**Problem.** A flat plate of mass $m$ and area $A$ hangs on a linear spring of stiffness $k$. At rest it is a distance $g$ from a fixed parallel electrode. A voltage source applies the constant voltage $V$ whenever the plate moves toward the electrode, and zero voltage whenever it moves away. The plate starts from rest at its unloaded position. Find the lowest $V$ at which the oscillation grows until the plate is pulled onto the electrode, and express it through the static pull-in voltage $V_\mathrm{PI}$ and the quality factor $Q$. Then evaluate the result for a metallised silicon nitride membrane.

## Premises and conventions

1. The displacement $x$ is counted from the unloaded position and is positive toward the electrode. Contact is at $x=g$.
2. The gap is empty and both of its faces are metal. The field is that of an ideal parallel-plate capacitor, without fringing.
3. The loss is viscous: the damping force is $-c\dot x$ with constant $c$. With $\omega_0=\sqrt{k/m}$, the quality factor is $Q=m\omega_0/c=k/(c\,\omega_0)$.
4. $Q\gg1$. Results are stated to leading order in $1/Q$, with the ratio of $V$ to the threshold voltage held fixed.
5. Switching is instantaneous and follows the sign of $\dot x$. At the start the voltage is on. No other forces act.

The capacitance is $C=\varepsilon_0A/(g-x)$. At fixed voltage the attractive force is

$$F=\frac{V^2}{2}\frac{dC}{dx}=\frac{\varepsilon_0AV^2}{2(g-x)^2}.$$

## Part (a): static pull-in voltage

With a steady voltage, equilibrium requires $kx=F$, hence

$$V^2=\frac{2k}{\varepsilon_0A}\,x(g-x)^2 .$$

The derivative of $x(g-x)^2$ is $(g-x)(g-3x)$. It vanishes inside the gap at $x=g/3$, where the function has its maximum $\frac{4}{27}\,g^3$. A larger voltage admits no equilibrium, so

$$V_\mathrm{PI}^2=\frac{8}{27}\,\frac{kg^3}{\varepsilon_0A}.$$

## Part (b): scaled equation of motion

Let $u=x/g$, and let a prime denote the derivative with respect to $\omega_0t$. Dividing the equation of motion by $kg$ gives

$$u''+\frac{u'}{Q}+u=\frac{\beta\,\theta(u')}{(1-u)^2},\qquad
\beta=\frac{1}{2}\,\frac{\varepsilon_0AV^2}{kg^3}=\frac{4}{27}\frac{V^2}{V_\mathrm{PI}^2}.$$

Here $\theta$ is 1 for motion toward the electrode and 0 for motion away from it. Energies are measured in units of $kg^2$.

Take $\beta$ to be of order $1/Q$; part (d) confirms that the threshold has this order. At a fixed amplitude below the gap, the electrostatic and damping forces are then both of order $1/Q$ relative to the spring force. Over one cycle the motion is harmonic up to corrections of order $1/Q$. Work and loss are themselves of order $1/Q$, so evaluating them on the harmonic path leaves errors of order $1/Q^2$.

## Part (c): energy balance over one cycle

Let the amplitude be $a=\alpha g$, with $0<\alpha<1$.

**Work supplied.** The voltage is on during the stroke from $u=-\alpha$ to $u=\alpha$ and off during the return:

$$W_\mathrm{in}=\int_{-\alpha}^{\alpha}\frac{\beta\,du}{(1-u)^2}
=\beta\left[\frac{1}{1-\alpha}-\frac{1}{1+\alpha}\right]
=\frac{2\beta\alpha}{1-\alpha^2}.$$

**Energy lost.** The damping acts on both strokes. With $u=-\alpha\cos\tau$ and $\tau=\omega_0t$,

$$W_\mathrm{loss}=\frac1Q\int_0^{2\pi}\alpha^2\sin^2\tau\,d\tau=\frac{\pi\alpha^2}{Q}.$$

In ordinary units these two energies are $\varepsilon_0AV^2a/(g^2-a^2)$ and $\pi ka^2/Q$.

**Change of amplitude.** The oscillation energy is $\alpha^2/2$, and its change in one cycle is $\alpha\,\Delta\alpha$ to leading order. Therefore

$$\Delta\alpha=\frac{2\beta}{1-\alpha^2}-\frac{\pi\alpha}{Q}. \tag{1}$$

**Start from rest.** Equation (1) also describes the first cycles, where $\alpha$ may be comparable with $\beta$. For $|u|\ll1$ the electrostatic force is the constant $\beta$. During the driven stroke the plate oscillates about $u=\beta$, and during the return about $u=0$. Without loss, a stroke beginning at $-\alpha$ ends at $\alpha+2\beta$, and the return ends at $-(\alpha+2\beta)$. The gain is $2\beta$ per cycle. Free decay multiplies the amplitude by $e^{-\pi/Q}$ per cycle to leading order in the exponent, which supplies the term $-\pi\alpha/Q$. Both terms agree with (1) at small $\alpha$.

## Part (d): threshold

The amplitude is stationary when the right side of (1) vanishes:

$$\alpha(1-\alpha^2)=\frac{2\beta Q}{\pi}. \tag{2}$$

Let $h(\alpha)=\alpha(1-\alpha^2)$. Its derivative $1-3\alpha^2$ is positive below $\alpha=1/\sqrt3$ and negative above. Its maximum is

$$h\!\left(\frac1{\sqrt3}\right)=\frac{1}{\sqrt3}\cdot\frac23=\frac{2}{3\sqrt3}.$$

Equation (2) has a solution if and only if $2\beta Q/\pi\le 2/(3\sqrt3)$. The limiting value is

$$\beta_\mathrm{min}=\frac{\pi}{3\sqrt3\,Q},$$

which has the order $1/Q$ taken in part (b). Inserting $\beta=\frac{4}{27}\frac{V^2}{V_\mathrm{PI}^2}$ gives

$$V_\mathrm{min}^2=\frac{27}{4}\cdot\frac{\pi}{3\sqrt3\,Q}\,V_\mathrm{PI}^2
=\frac{9\pi}{4\sqrt3\,Q}\,V_\mathrm{PI}^2,$$

$$\boxed{V_\mathrm{min}=V_\mathrm{PI}\sqrt{\frac{9\pi}{4\sqrt3\,Q}}}$$

The numerical factor multiplying $V_\mathrm{PI}/\sqrt Q$ is 2.02.

It remains to show that the oscillation stays bounded below this voltage and ends in contact above it. Define $\lambda=V^2/V_\mathrm{min}^2$. Then $\beta=\lambda\pi/(3\sqrt3Q)$. Since each change of amplitude at fixed $\alpha<1$ is of order $1/Q$, the cycle number $n$ can be treated as continuous, and (1) becomes

$$\frac{d\alpha}{dn}=\frac{\pi}{Q}\,\frac{\dfrac{2\lambda}{3\sqrt3}-\alpha+\alpha^3}{1-\alpha^2}. \tag{3}$$

## Part (e): below the threshold

For $0<\lambda<1$, equation (2) has two roots between 0 and 1. To find them, set $\alpha=(2/\sqrt3)\sin\varphi$. The identity $\sin3\varphi=3\sin\varphi-4\sin^3\varphi$ gives

$$\alpha-\alpha^3=\frac{2}{3\sqrt3}\sin3\varphi .$$

The condition is therefore $\sin3\varphi=\lambda$, with the roots

$$\alpha_-=\frac{2}{\sqrt3}\sin\!\left(\frac{\arcsin\lambda}{3}\right),\qquad
\alpha_+=\frac{2}{\sqrt3}\sin\!\left(\frac{\pi-\arcsin\lambda}{3}\right).$$

By (3), the amplitude grows for $\alpha<\alpha_-$, shrinks for $\alpha_-<\alpha<\alpha_+$, and grows again for $\alpha>\alpha_+$. Thus $\alpha_-$ is stable and $\alpha_+$ is unstable. A plate started from rest approaches $\alpha_-$ and is not pulled in.

As $\lambda\to1$ from below, the two roots merge at $\alpha=1/\sqrt3$. The largest amplitude that a start from rest can approach as a steady state is therefore

$$a_\mathrm{lim}=\frac{g}{\sqrt3}.$$

The starting condition matters: a plate released with an amplitude above $\alpha_+g$ keeps gaining amplitude even though $V<V_\mathrm{min}$.

## Part (f): above the threshold

For $\lambda>1$, the numerator in (3) is positive for every $\alpha$ between 0 and 1. The amplitude passes $g/\sqrt3$ and approaches the gap. Close to the electrode the harmonic path no longer describes the turning point, so this last stage is treated with the energy equation of a single driven stroke.

Let the stroke begin at rest at $u=-(1-s_1)$, and let $u=1-s$ be a later position. Denoting by $D\ge0$ the energy lost since the start of the stroke,

$$\frac{u'^2}{2}=s-s_1+\frac{s_1^2-s^2}{2}+\frac{\beta}{s}-\frac{\beta}{2-s_1}-D. \tag{4}$$

Consider $s$ and $s_1$ of order $\sqrt\beta$. Up to $s=\sqrt\beta$ the speed $u'$ is at most of order one and the path is shorter than 2, so $D$ is of order $1/Q$, which is the order of $\beta$. Hence

$$\frac{u'^2}{2}=s-s_1+\frac{\beta}{s}+O(\beta).$$

The sum $s+\beta/s$ has its minimum $2\sqrt\beta$ at $s=\sqrt\beta$. This gives two cases.

**Case 1: $s_1<2\sqrt\beta$, by more than terms of order $\beta$.** The plate reaches $s=\sqrt\beta$ with positive speed, so the voltage is still on. For $s\le\sqrt\beta$ the attraction minus the spring force is

$$\frac{\beta}{s^2}-(1-s).$$

This expression falls as $s$ rises as long as $s^3<2\beta$, a condition met throughout $0<s\le\sqrt\beta$ for small $\beta$. Its smallest value is therefore the one at $s=\sqrt\beta$, namely $\sqrt\beta$. The damping force $u'/Q$ is smaller than this whenever $u'<Q\sqrt\beta$. A plate slowing toward rest would enter that range and be accelerated again. It cannot stop before contact, and pull-in follows.

**Case 2: $s_1>2\sqrt\beta$, by more than terms of order $\beta$.** The stroke ends where $s-s_1+\beta/s=0$ to this order, at

$$s_2=\frac{s_1+\sqrt{s_1^2-4\beta}}{2}<s_1 .$$

The gain in amplitude is $s_1-s_2=\beta/s_2>\beta/s_1$. For $\sqrt\beta\ll s_1\ll1$ it reduces to $\beta/s_1$, which is the limit of the first term of (1) near $\alpha=1$. The loss per cycle is of order $\beta$, while the gain exceeds it by a factor of order $1/s_1$. The distance $s_1$ therefore decreases from cycle to cycle until Case 1 applies.

For $V>V_\mathrm{min}$, growth thus ends in pull-in. Together with part (e), this establishes $V_\mathrm{min}$ as the threshold for a start from rest.

## Part (g): number of cycles

Integrating (3) from rest to the amplitude $\alpha_1g$, with $\alpha_1<1$ fixed, gives

$$n_1=\frac{Q}{\pi}\int_0^{\alpha_1}\frac{1-\alpha^2}{\dfrac{2\lambda}{3\sqrt3}-\alpha+\alpha^3}\,d\alpha,\qquad\lambda>1. \tag{5}$$

## Part (h): silicon nitride membrane with a metal electrode

The model is a silicon nitride membrane whose central part carries a metal film facing the fixed electrode. This part is taken to move as a rigid flat plate, so that the premises above apply. The quality factor is $Q=$ 100000. The assumed parameters are a square plate of side 100 µm, a gap of 2 µm, an effective stiffness of 100 N/m and a resonance frequency of 300 kHz.

**Threshold.** Part (a) gives a static pull-in voltage of 51.7 V. The boxed result then gives

$V_\mathrm{min}=$ 0.331 V.

The limiting amplitude $g/\sqrt3$ is 1.15 µm.

**Drive below the threshold.** At 0.3 V, $\lambda=$ 0.824. The oscillation started from rest settles at the amplitude $\alpha_-g=$ 0.732 µm, and the plate remains free.

**Drive above the threshold.** At 0.4 V, $\lambda=$ 1.46, and no steady amplitude exists. Equation (5) gives 7.66 × 10⁴ cycles, or 0.255 s, for growth from rest to 0.9 of the gap. Growth continues until a driven stroke starts with an amplitude within $2\sqrt\beta\,g=$ 11.9 nm of the full gap, to leading order. That stroke ends on the electrode.

Equation (2), solved for the voltage, gives the curve of stationary amplitudes plotted here for the membrane, with $Q=$ 100000, a plate side of 100 µm, a gap of 2 µm and a stiffness of 100 N/m held fixed. The line at 0.3 V cuts the curve twice, at the stable amplitude of 0.732 µm and at the unstable one of 1.53 µm. The line at $V_\mathrm{min}$ touches the maximum, and the line at 0.4 V passes above the curve without meeting it.

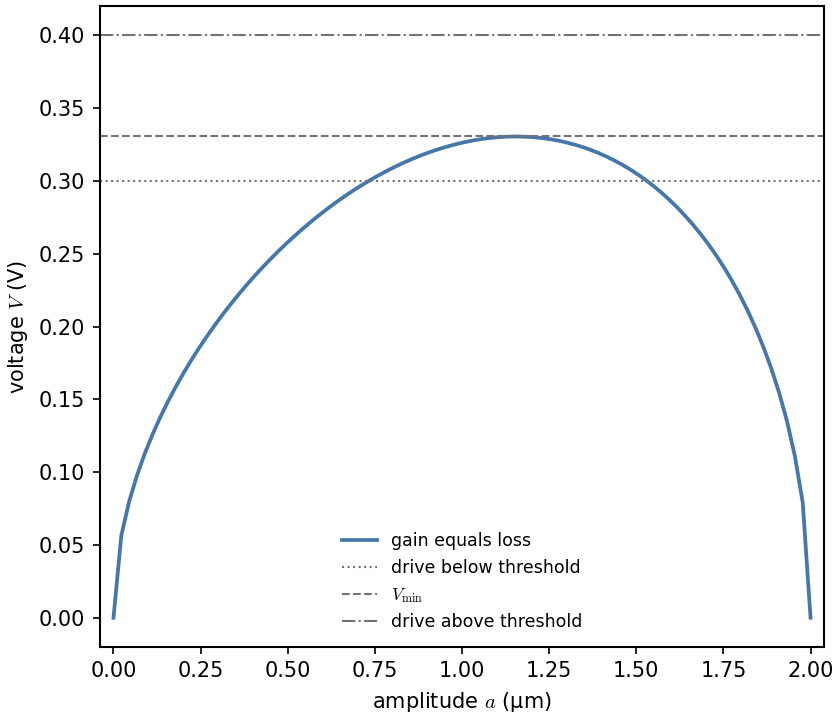

For this model, the threshold with velocity-synchronised switching is 0.331 V, lower than the static pull-in voltage of 51.7 V by a factor of 157.